\paragraph{At ``the one-orbital matrix is diagonal''.}
Take $s=-\mathrm{Tr}\,\rho\ln\rho$ and $\hbar=1$. At fixed electron number $N$ and fixed $S_z$, operators that change either have zero expectation. The states $|0\rangle,|{\uparrow}\rangle,|{\downarrow}\rangle,|{\uparrow\downarrow}\rangle$ of orbital $i$ differ in these quantum numbers, so
\begin{equation}
\rho_i=\mathrm{diag}(1-n_\uparrow-n_\downarrow+d,\;p_\uparrow,\;p_\downarrow,\;d),
\end{equation}
with $n_\tau=\langle\hat n_{i\tau}\rangle$ for spin $\tau$, $d=\langle\hat n_{i\uparrow}\hat n_{i\downarrow}\rangle$ and $p_\tau=n_\tau-d$. Four weights give $s_i\le\ln4$.

\paragraph{At ``the two-orbital matrix splits''.}
Zero, one or two electrons of one spin occupy two orbitals in $1,2,1$ ways. Multiplying for both spins gives blocks of size $1,2,1,2,4,2,1,2,1$. The last, $\langle\hat n_{i\uparrow}\hat n_{i\downarrow}\hat n_{j\uparrow}\hat n_{j\downarrow}\rangle$, belongs to the four-particle density matrix. Subadditivity gives $I_{ij}=s_i+s_j-s_{ij}\ge0$.

\paragraph{At ``fixed $S_z$'': drop it, keep $N$.}
The blocks merge into $1,2,1$ for one orbital and $1,4,6,4,1$ for two. Let $\Delta$ denote a true value minus that obtained, for the same state, by discarding elements between different $S_z$. In $\rho_i$ the discarded element is the transverse spin $m=\langle c^\dagger_{i\uparrow}c_{i\downarrow}\rangle$. Restoring it replaces $p_\uparrow,p_\downarrow$ by
\begin{equation}
\lambda_\pm=\frac{p_\uparrow+p_\downarrow}{2}\pm r,\qquad
r^2=\frac{(p_\uparrow-p_\downarrow)^2}{4}+|m|^2 .
\end{equation}
Since $\partial s_i/\partial r=-\ln(\lambda_+/\lambda_-)\le0$, we have $\Delta s_i\le0$. An active space selected by $s_i$ exceeding a threshold can therefore gain orbitals through the diagonal formula, but lose none. For $p_\uparrow,p_\downarrow>0$, expansion in $|m|^2$ gives
\begin{equation}
\Delta s_i=-|m|^2\,\frac{\ln(p_\uparrow/p_\downarrow)}{p_\uparrow-p_\downarrow}+O(|m|^4),
\end{equation}
whose leading term becomes $-|m|^2/p$ at $p_\uparrow=p_\downarrow=p$.

\paragraph{At ``transverse spin'': a model for Cr$_2$.}
Represent each 3d bond by an independent pair of orthonormal atom-centred orbitals holding two electrons, with hopping $t$, repulsion $U$ and a staggered transverse field $h$:
\begin{equation}
H=-t\sum_\tau(c^\dagger_{1\tau}c_{2\tau}+\mathrm{h.c.})
+U\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}-h(S_1^x-S_2^x).
\end{equation}
With creation operators ordered $1{\uparrow},1{\downarrow},2{\uparrow},2{\downarrow}$, the states
\begin{equation}
\begin{aligned}
|S\rangle&=(|{\uparrow},{\downarrow}\rangle-|{\downarrow},{\uparrow}\rangle)/\sqrt2,\\
|D\rangle&=(|{\uparrow\downarrow},0\rangle+|0,{\uparrow\downarrow}\rangle)/\sqrt2,\\
|T\rangle&=(|{\downarrow},{\downarrow}\rangle-|{\uparrow},{\uparrow}\rangle)/\sqrt2
\end{aligned}
\end{equation}
span an invariant subspace with nonzero elements $H_{SD}=-2t$, $H_{ST}=-h$, their transposes, and $H_{DD}=U$. At $h=0$ the ground state lies $J$ below $|T\rangle$ and has weight $2p$ on $|S\rangle$, where
\begin{equation}
J=\frac{\sqrt{U^2+16t^2}-U}{2},\qquad
p=\frac14\left(1+\frac{U}{\sqrt{U^2+16t^2}}\right).
\end{equation}
Its one-orbital weights are $d,p,p,d$, with $d=1/2-p$. For $0<h\ll J$, first-order perturbation theory admixes $|T\rangle$ with amplitude $\sqrt{2p}\,h/J$. The product of the $S$ and $T$ amplitudes is $|m|$, so to leading order the triplet weight $\epsilon$ and the correction are
\begin{equation}
\epsilon=\frac{2ph^2}{J^2},\qquad |m|^2=2p\epsilon,\qquad \Delta s_i=-2\epsilon .
\end{equation}

\paragraph{At ``mutual information''.}
The pair is pure, so $s_{12}=0$. Discarding elements between different $S_z$ leaves three rank-one blocks of weights $1-\epsilon,\epsilon/2,\epsilon/2$, with spurious entropy $\epsilon[1+\ln(2/\epsilon)]+O(\epsilon^2)$. Adding $\Delta s_1+\Delta s_2=-4\epsilon$ gives
\begin{equation}
\Delta I_{12}=\epsilon\left[\ln\frac{2}{\epsilon}-3\right]+O(\epsilon^2\ln\epsilon).
\end{equation}
For small $\epsilon$ the fixed-$S_z$ formulas thus overestimate $s_i$ but underestimate $I_{12}$.

\paragraph{At ``how large''.}
Assume $U=4$ eV, $h=5$ meV and the hoppings below. The resulting leading-order values are the model's.

\begin{center}
\begin{tabular}{cccccc}
bond & $t$ (eV) & $J$ (meV) & $s_i$ at $h=0$ & $10^3\Delta s_i$ & $10^3\Delta I_{12}$\\
\hline
$\sigma$ & 1.2 & 1124 & 1.16 & $-0.0325$ & 0.142\\
$\pi$ & 0.6 & 332 & 0.950 & $-0.420$ & 1.29\\
$\delta$ & 0.2 & 39.6 & 0.748 & $-31.6$ & 29.1
\end{tabular}
\end{center}

The $\delta$ bond, with the smallest gap, has the largest corrections. For it, numerical diagonalisation of $H$ gives $\Delta s_i=-0.0300$ and $\Delta I_{12}=0.0287$: the diagonal formula overestimates its one-orbital entropy by 4.2\,\%.

The corrections $\Delta s_i$ and $\Delta I_{12}$ of the $\delta$ bond are plotted against $h$ at $U=4$ eV and $t=0.2$ eV, both to leading order and from numerical diagonalisation. The two calculations stay close up to the table's $h=5$ meV and separate as $h$ becomes comparable to $J=39.6$ meV. While $\Delta s_i$ is negative throughout, $\Delta I_{12}$ passes through a maximum and changes sign, so the fixed-$S_z$ formulas underestimate $I_{12}$ only in weak fields.

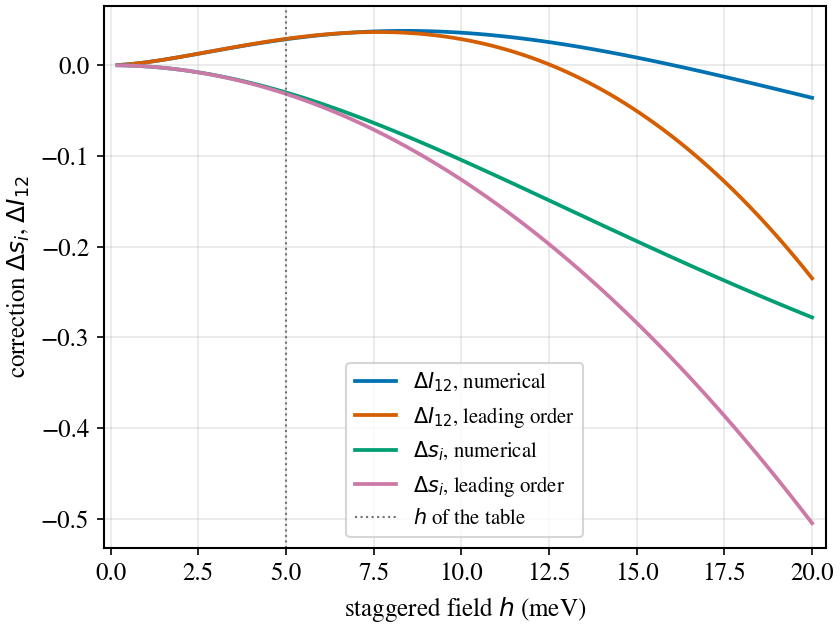

